# Exchange interaction of the driven Mott insulator

A half-filled Hubbard chain with strong repulsion is an insulator whose low-energy degrees of freedom are spins. An oscillating field along the chain changes the virtual hops that couple neighbouring spins. To second order in the hopping, the driven exchange constant is

$$
J_{\rm ex}=\sum_{n=-\infty}^{\infty}\frac{4t_0^2J_n(K)^2}{U-n\hbar\omega},\qquad K=\frac{eE_0a}{\hbar\omega}.
$$

Here $J_n$ with an integer index is a Bessel function, and $J_{\rm ex}$ is an energy. The spin Hamiltonian is written as $J_{\rm ex}\sum_j \mathbf S_j\cdot\mathbf S_{j+1}$ plus a constant, with $\mathbf S_j$ in units of $\hbar$. Positive $J_{\rm ex}$ is antiferromagnetic.

## Premises

1. An open chain has sites $j$ at positions $ja$, one orbital per site, and one electron per site on average. The hopping amplitude is $t_0>0$ and the on-site repulsion is $U>0$.
2. The field is uniform and points along the chain: $E(t)=E_0\cos\omega t$. The electron charge is $-e$, with $e>0$.
3. The drive is off resonance: $t_0\ll|U-n\hbar\omega|$ and $t_0\ll|2U-n\hbar\omega|$ for every integer $n$. Some multiple of $\hbar\omega$ lies within $\hbar\omega/2$ of $U$, so this also implies $t_0\ll\hbar\omega$.

## Step 1: from the field to a hopping phase

An electron at $ja$ has potential energy $+eE(t)ja$. With $n_{j\sigma}=c^\dagger_{j\sigma}c_{j\sigma}$ and $n_j=\sum_\sigma n_{j\sigma}$, the Hamiltonian is

$$
H_{\rm L}(t)=-t_0\sum_j (X_j+X_j^\dagger)+U\sum_j n_{j\uparrow}n_{j\downarrow}+eE_0a\cos\omega t\sum_j j\,n_j ,
$$

where $X_j=\sum_\sigma c^\dagger_{j+1,\sigma}c_{j\sigma}$ moves an electron one site to the right.

Write the state as $|\psi_{\rm L}\rangle=e^{-iK\sin\omega t\sum_j j n_j}|\psi\rangle$. The time derivative of the exponential gives $\hbar\omega K\cos\omega t\sum_j jn_j$, which cancels the field term because $\hbar\omega K=eE_0a$. The operator $X_j$ raises $\sum_j jn_j$ by one, so it acquires the phase $e^{iK\sin\omega t}$. The repulsion commutes with the exponential. Hence

$$
H(t)=H_0+V(t),\qquad H_0=U\sum_j n_{j\uparrow}n_{j\downarrow},
$$

$$
V(t)=-t_0\sum_j\left(e^{iK\sin\omega t}X_j+e^{-iK\sin\omega t}X_j^\dagger\right).
$$

The Jacobi–Anger expansion resolves the phases into harmonics:

$$
e^{iK\sin\omega t}=\sum_n J_n(K)e^{in\omega t},\qquad
e^{-iK\sin\omega t}=\sum_n J_{-n}(K)e^{in\omega t}.
$$

## Step 2: the spin subspace

Let $P$ project onto the states with exactly one electron on each site, and let $Q=1-P$. Then $H_0P=0$. A single hop from such a state creates one empty and one doubly occupied site, with energy $U$. Therefore

$$
PVP=0,\qquad H_0\,QVP=U\,QVP .
$$

The coupling out of the spin subspace has the harmonics

$$
QVP=\sum_n A_n e^{in\omega t},\qquad
A_n=-t_0\sum_j\left[J_n(K)X_j+J_{-n}(K)X_j^\dagger\right]P .
$$

## Step 3: a periodic transformation removes the coupling

Set $|\psi\rangle=e^{-S(t)}|\phi\rangle$, with $S$ anti-Hermitian, periodic in time and of first order in $t_0$. The Hamiltonian for $|\phi\rangle$ is

$$
H'=e^SHe^{-S}-i\hbar\,e^S\partial_te^{-S}.
$$

Inserting $e^{-S}=1-S+S^2/2-\dots$ gives

$$
e^S\partial_te^{-S}=-\dot S-\tfrac12[S,\dot S]+\dots
$$

Up to second order in $t_0$, therefore,

$$
H'=H_0+\left(V+[S,H_0]+i\hbar\dot S\right)+[S,V]+\tfrac12\left[S,\,[S,H_0]+i\hbar\dot S\right].
$$

Let $V_{\rm od}=QVP+PVQ$ be the part that connects the two subspaces. Choose $S$ with $P$–$Q$ blocks alone, so that

$$
V_{\rm od}+[S,H_0]+i\hbar\dot S=0 .
$$

For $QSP=\sum_n s_ne^{in\omega t}$, the $Q$–$P$ block of this equation reads $A_n-Us_n-n\hbar\omega s_n=0$. Thus

$$
s_n=\frac{A_n}{U+n\hbar\omega},\qquad PSQ=-(QSP)^\dagger .
$$

The second-order terms become $[S,V]-\tfrac12[S,V_{\rm od}]$. The commutator of $S$ with $QVQ$ connects $P$ to $Q$ and has no block inside $P$. A further periodic generator of second order removes this connection. Its denominators are $U+n\hbar\omega$ and $2U+n\hbar\omega$, which premise 3 keeps large, and it changes the $P$ block at third order or higher.

Inside $P$ the second-order Hamiltonian is $\tfrac12P[S,V_{\rm od}]P$, or

$$
H_P(t)=-\frac12\sum_{m,n}e^{i(n-m)\omega t}A_m^\dagger A_n
\left(\frac1{U+m\hbar\omega}+\frac1{U+n\hbar\omega}\right).
$$

## Step 4: from hops to spins

The product $A_m^\dagger A_n$ makes two hops, and the second must restore single occupancy. The first hop leaves a hole and a doubly occupied site on one bond. The second hop must then move an electron back across the same bond. The products $X_j^\dagger X_j$ and $X_jX_j^\dagger$ survive, while $PX_jX_jP=0$.

For the first product, the anticommutation rules give

$$
X_j^\dagger X_j=\sum_\sigma n_{j\sigma}
-\sum_{\sigma\sigma'}c^\dagger_{j\sigma}c_{j\sigma'}c^\dagger_{j+1,\sigma'}c_{j+1,\sigma}.
$$

With one electron on each site, the first sum is 1. The second exchanges the two spins and equals $2\mathbf S_j\cdot\mathbf S_{j+1}+\tfrac12$. Hence

$$
PX_j^\dagger X_jP=2P\left(\tfrac14-\mathbf S_j\cdot\mathbf S_{j+1}\right)P .
$$

Exchanging the roles of the two sites gives the same result for $PX_jX_j^\dagger P$. The bracket is 1 for a bond singlet and 0 for a bond triplet: a triplet cannot hop, because hopping conserves total spin and two electrons in one orbital form a singlet.

Using $J_{-m}J_{-n}=(-1)^{m+n}J_mJ_n$, we obtain

$$
A_m^\dagger A_n\to 2t_0^2\left[1+(-1)^{m+n}\right]J_m(K)J_n(K)\sum_j\left(\tfrac14-\mathbf S_j\cdot\mathbf S_{j+1}\right),
$$

where the arrow denotes the part that returns to $P$.

## Step 5: the time average

Every term of $H_P(t)$ contains the same spin operator, so

$$
H_P(t)=\mathcal J(t)\sum_j\left(\mathbf S_j\cdot\mathbf S_{j+1}-\tfrac14\right),
$$

$$
\mathcal J(t)=t_0^2\sum_{m,n}\left[1+(-1)^{m+n}\right]J_mJ_n
\left(\frac1{U+m\hbar\omega}+\frac1{U+n\hbar\omega}\right)e^{i(n-m)\omega t}.
$$

The Hamiltonians $H_P(t)$ at different times commute. Evolution over a full period under $H_P$ is therefore generated by the time average of $\mathcal J(t)$, with no further expansion. Averaging keeps the terms with $m=n$:

$$
J_{\rm ex}=\sum_n\frac{4t_0^2J_n(K)^2}{U+n\hbar\omega}
=\sum_n\frac{4t_0^2J_n(K)^2}{U-n\hbar\omega}.
$$

The last equality relabels $n\to-n$ and uses $J_{-n}^2=J_n^2$. In the final form, positive $n$ labels an intermediate state reached by absorbing $n$ photons. The result is even in $K$, so the sign of the carrier charge does not affect it.

## Limits

Pairing $n$ with $-n$ gives

$$
J_{\rm ex}=\frac{4t_0^2}{U}\left[J_0(K)^2+2\sum_{n=1}^{\infty}\frac{U^2J_n(K)^2}{U^2-(n\hbar\omega)^2}\right].
$$

**No drive.** At $K=0$, $J_0=1$ and the other Bessel functions vanish. The undriven value is $4t_0^2/U$.

**High frequency.** Let $\hbar\omega/U\to\infty$ at fixed $K$ with $J_0(K)\ne0$. Each term in the sum over $n\ge1$ vanishes as $(U/\hbar\omega)^2$, and

$$
J_{\rm ex}\to\frac{4t_0^2J_0(K)^2}{U}.
$$

At a zero of $J_0$ this leading term is absent. For $\hbar\omega>U$ the remaining terms are then negative.

**Weak field.** With $J_0^2=1-K^2/2+\dots$ and $J_1^2=K^2/4+\dots$,

$$
J_{\rm ex}=\frac{4t_0^2}{U}\left[1+\frac{K^2}{2}\frac{(\hbar\omega)^2}{U^2-(\hbar\omega)^2}+O(K^4)\right].
$$

A weak drive strengthens the exchange for $\hbar\omega<U$ and weakens it for $\hbar\omega>U$.

## Where the sign changes

The negative terms are those with $n\hbar\omega>U$. The exchange is ferromagnetic when their total magnitude exceeds the sum of the positive terms. A closed form locates the crossing.

Let $u=U/\hbar\omega$ be non-integer. Two Fourier series on $0\le\theta\le2\pi$ are needed:

$$
J_0\!\left(2\sin(\theta/2)\,K\right)=\sum_nJ_n(K)^2e^{in\theta},\qquad
\frac{\pi\cos[u(\pi-\theta)]}{\sin\pi u}=\sum_n\frac{u}{u^2-n^2}e^{in\theta}.
$$

The first is Neumann's addition theorem. The second follows by integrating the cosine against $e^{-in\theta}$. Parseval's theorem, followed by the substitution $\theta=\pi-2\varphi$, gives

$$
\sum_n\frac{J_n(K)^2}{u-n}
=\sum_n\frac{u\,J_n(K)^2}{u^2-n^2}
=\frac{2}{\sin\pi u}\int_0^{\pi/2}J_0(2\cos(\varphi)\,K)\cos(2\varphi u)\,d\varphi .
$$

Neumann's integral for a product of Bessel functions states that the last integral is $\tfrac{\pi}{2}J_u(K)J_{-u}(K)$. Consequently

$$
J_{\rm ex}=\frac{4t_0^2}{\hbar\omega}\,\frac{\pi J_u(K)J_{-u}(K)}{\sin\pi u}.
$$

For $\hbar\omega>U$ we have $0<u<1$ and $\sin\pi u>0$. Both Bessel functions are positive at small positive $K$. The first positive zero of $J_\nu$ increases with $\nu$ for $\nu>-1$, so $J_{-u}$ vanishes before $J_u$ does. The first sign change is therefore at

$$
J_{-u}(K_c)=0 ,
$$

with $K_c$ the smallest positive solution. It lies below the first zero of $J_0$. Directly above $K_c$, the exchange is ferromagnetic.

## An independent test on one bond

For two sites, the triplet has quasi-energy zero because it cannot hop. The singlet $|s\rangle$ couples to the two states $|D_j\rangle$ with both electrons on site $j$:

$$
X|s\rangle=\sqrt2\,|D_2\rangle,\qquad X^\dagger|s\rangle=\sqrt2\,|D_1\rangle .
$$

Expanding a Floquet state as $e^{-i\varepsilon t/\hbar}\sum_n e^{in\omega t}|\phi_n\rangle$ turns the Schrödinger equation into

$$
\sum_n H_{m-n}|\phi_n\rangle+m\hbar\omega|\phi_m\rangle=\varepsilon|\phi_m\rangle ,
$$

where $H_p$ is the coefficient of $e^{ip\omega t}$ in $H(t)$. The spin Hamiltonian assigns the singlet the energy $-J_{\rm ex}$. The bond exchange is thus $J_{\rm bond}=-\varepsilon_s$, where $\varepsilon_s$ is the quasi-energy that tends to zero with $t_0$. Diagonalising this matrix does not use the expansion in $t_0$.

## Numerical illustration: a model spin chain

The model parameters are assumed: hopping $t_0=$ 0.2 eV, repulsion $U=$ 3 eV and site spacing $a=$ 0.4 nm. The drive has photon energy $\hbar\omega=$ 4 eV and field amplitude $E_0=$ 12 V/nm. The results belong to this model.

The drive parameter and the frequency ratio are

$$
K=\frac{eE_0a}{\hbar\omega}=1.20,\qquad u=\frac{U}{\hbar\omega}=0.750.
$$

The smallest denominator in premise 3 is $|U-\hbar\omega|$, and $t_0/|U-\hbar\omega|=$ 0.200. The contributions to the exchange are:

| Contribution | Value (meV) |
|---|---:|
| $n=0$ | 24.0 |
| $n=1$ | −39.7 |
| $n=-1$ | 5.68 |
| all other $n$ | −0.451 |
| **sum, $J_{\rm ex}$** | **−10.5** |

Without the drive, the exchange is $4t_0^2/U=$ 53.3 meV. The drive reverses its sign because the negative one-photon term outweighs the positive terms.

The first sign change is at $K_c=$ 1.06, which corresponds to a field amplitude

$$
E_c=\frac{K_c\hbar\omega}{ea}=10.6\ \text{V/nm}.
$$

The chosen field exceeds this value, in agreement with the negative sum.

The second-order exchange crosses zero at $E_c$ and becomes ferromagnetic, whereas the high-frequency form $4t_0^2J_0(K)^2/U$ only touches zero, at a larger field. Both are plotted against the field amplitude for $\hbar\omega=$ 4 eV, $t_0=$ 0.2 eV, $U=$ 3 eV and $a=$ 0.4 nm.

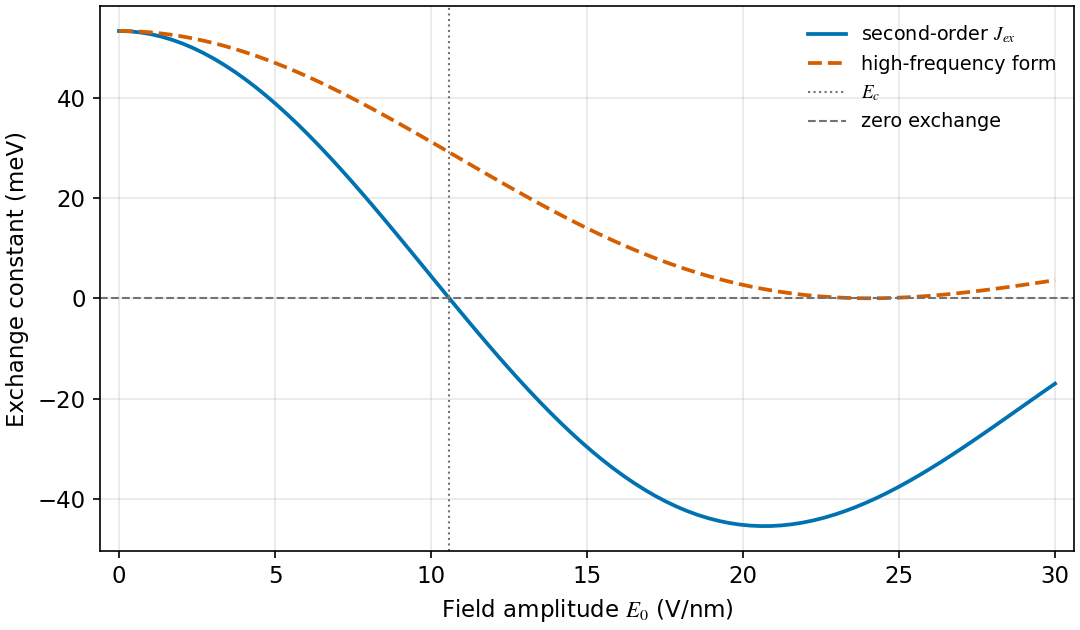

Diagonalising the one-bond Floquet matrix with harmonics from $-10$ to $10$ gives $J_{\rm bond}=$ −10.2 meV. It has the same sign as the second-order result and differs from it by 2.6 %. For this model bond, the drive places the triplet below the singlet.